# How the hole density of graphene responds to an acceptor layer

**Lecturer:** Take a model of an NO₂ layer on free-standing graphene. The layer lies parallel to the sheet at distance $d$ and holds $N$ molecules per area. Each molecule can take one electron, at a sharp level that lies $D$ below the Dirac point while sheet and layer are neutral. The temperature is zero, the bands are linear with velocity $v$, both charges are spread uniformly, the gap has the permittivity $\varepsilon_0$, and there are no other charges.

The assumed parameters are $D$ = 0.5 eV, $d$ = 0.3 nm and $v$ = 10⁶ m/s. The coverage is set to $N$ = 1.2 × 10¹³ cm$^{-2}$. Let $p$ be the hole density and $E\ge 0$ the height of the Dirac point above the Fermi level.

**Question.** How does $p$ respond if one quantity at a time is changed?

- (a) $d$ is doubled.
- (b) $D$ is doubled.
- (c) $N$ is halved.
- (d) $N$ is cut to a quarter.

## Reasoning first

**Student:** For (a), I'd say half the holes. It's a capacitor with twice the gap.

**Lecturer:** What does the transferred charge have to make up?

**Student:** The offset $D$. The negative layer raises its own level by a potential step proportional to $pd$.

**Lecturer:** And the Fermi level of graphene drops by $E$. Holes fill a disc in $k$-space, so $p\propto k_F^2$, and $E\propto k_F\propto\sqrt p$. Transfer stops when $E$ and the step together equal $D$, provided that empty molecules remain. Now double $d$ and try half the holes.

**Student:** The step is back at its old value, but $E$ is smaller. The sum falls short of $D$, so more electrons transfer. With the old $p$, the sum would exceed $D$. So $p$ falls, but by less than half.

**Lecturer:** Use the same trick for (b).

**Student:** Doubling $p$ doubles the step but raises $E$ only by $\sqrt2$, which is too little for $2D$. Quadrupling $p$ doubles $E$ but quadruples the step, which is too much. So $p$ grows by a factor between 2 and 4, if there are enough molecules. But for (c), shouldn't half the acceptors give half the holes?

**Lecturer:** Where does $N$ enter the balance?

**Student:** It doesn't. Then $p$ stays put while $N$ exceeds the balance value. Below that value every molecule is filled, and $p=N$.

## Then the calculation

**Student:** I want to see that balance derived, signs included.

**Lecturer:** Spin and valley give four states per $k$-point, so

$$p=4\int_0^{k_F}\frac{k\,dk}{2\pi}=\frac{k_F^2}{\pi}=\frac{E^2}{\pi\hbar^2v^2},\qquad E=\hbar v k_F .$$

The sheets carry $+ep$ and $-ep$ per area, with $e>0$. Between them their fields $ep/2\varepsilon_0$ add up to $ep/\varepsilon_0$. An electron at the negative layer therefore has a potential energy higher by

$$\frac{e^2pd}{\varepsilon_0}=bE^2,\qquad b=\frac{e^2d}{\pi\varepsilon_0\hbar^2v^2}.$$

Measured from the Dirac point, the acceptor level is at $-D+bE^2$ and the Fermi level at $-E$. Moving one more electron to the layer costs the difference, $E+bE^2-D$. This cost rises with $p$, so transfer runs until it reaches zero or the molecules run out. In the first case

$$E+bE^2=D\quad\Rightarrow\quad E=\frac{\sqrt{1+4bD}-1}{2b},$$

where the root with $E>0$ is taken. Call the resulting density $p^*=E^2/(\pi\hbar^2v^2)$. Both cases together give $p=\min(p^*,N)$.

**Student:** And in (d), the square-root formula no longer gives $E$?

**Lecturer:** Right. There $p=N/4$, using the original $N$, and $E=\hbar v\sqrt{\pi p}$. With $b$ = 3.99 eV$^{-1}$ at the original distance, the results are:

| Case | $E$ (eV) | Step (eV) | $p$ (cm$^{-2}$) | $p$ / start |
|---|---|---|---|---|
| Start | 0.250 | 0.250 | 4.60 × 10¹² | 1 |
| (a) $2d$ | 0.195 | 0.305 | 2.81 × 10¹² | 0.610 |
| (b) $2D$ | 0.391 | 0.609 | 1.12 × 10¹³ | 2.44 |
| (c) $N/2$ | 0.250 | 0.250 | 4.60 × 10¹² | 1 |
| (d) $N/4$ | 0.202 | 0.163 | 3.00 × 10¹² | 0.652 |

**Student:** In (d), $E$ and the step don't add up to $D$.

**Lecturer:** They fall short by 0.135 eV. That is how far the filled level lies below the Fermi level. Another transfer would still lower the energy, but no molecule is free to take the electron.

The coverage $N$ is varied in the plot of $p$, with $v$ = 10⁶ m/s throughout, for the original $D$ = 0.5 eV and $d$ = 0.3 nm and with either one doubled. Each curve rises as $p=N$ while the molecules run out, then stays flat at $p^*$, which is lower for $2d$ and higher for $2D$. On the curve for the original $d$ and $D$, case (c) lies on the flat part and case (d) on the rise.

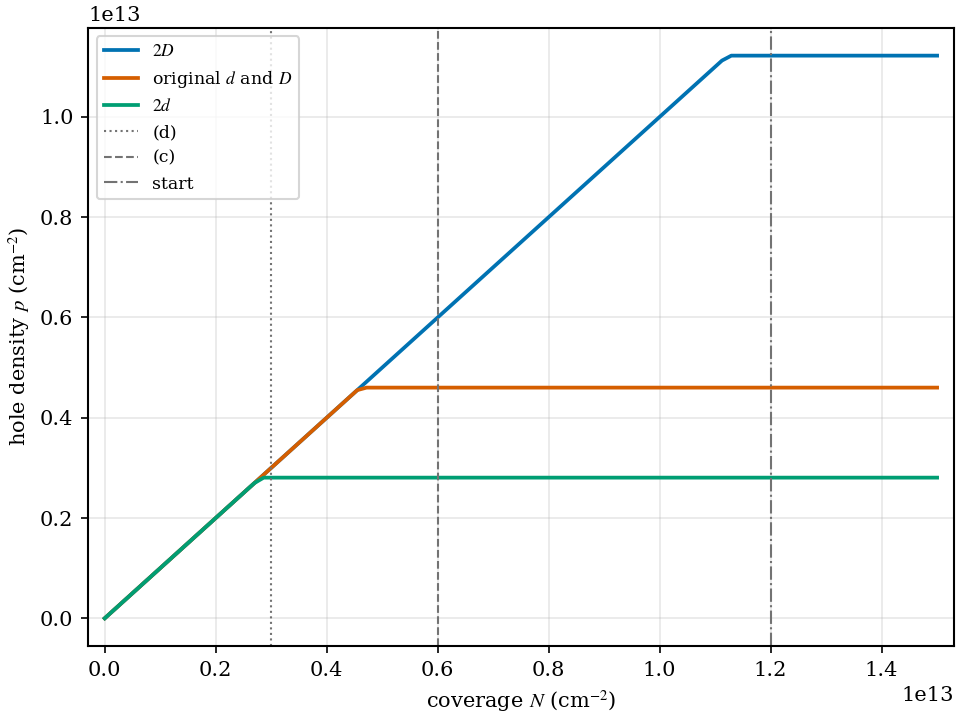

**Student:** Can I check (a) against (b) without solving anything?

**Lecturer:** Multiply the balance by $b$:

$$bE+(bE)^2=bD.$$

So $bE$ depends on the product $bD$ alone.

**Student:** Both changes double $bD$, so $bE$ is the same in both. But $b$ is twice as large in (a), so $E$ is half that of (b), and $p$ is a quarter. The table has 2.81 × 10¹² against 1.12 × 10¹³ cm$^{-2}$, a ratio of 0.250.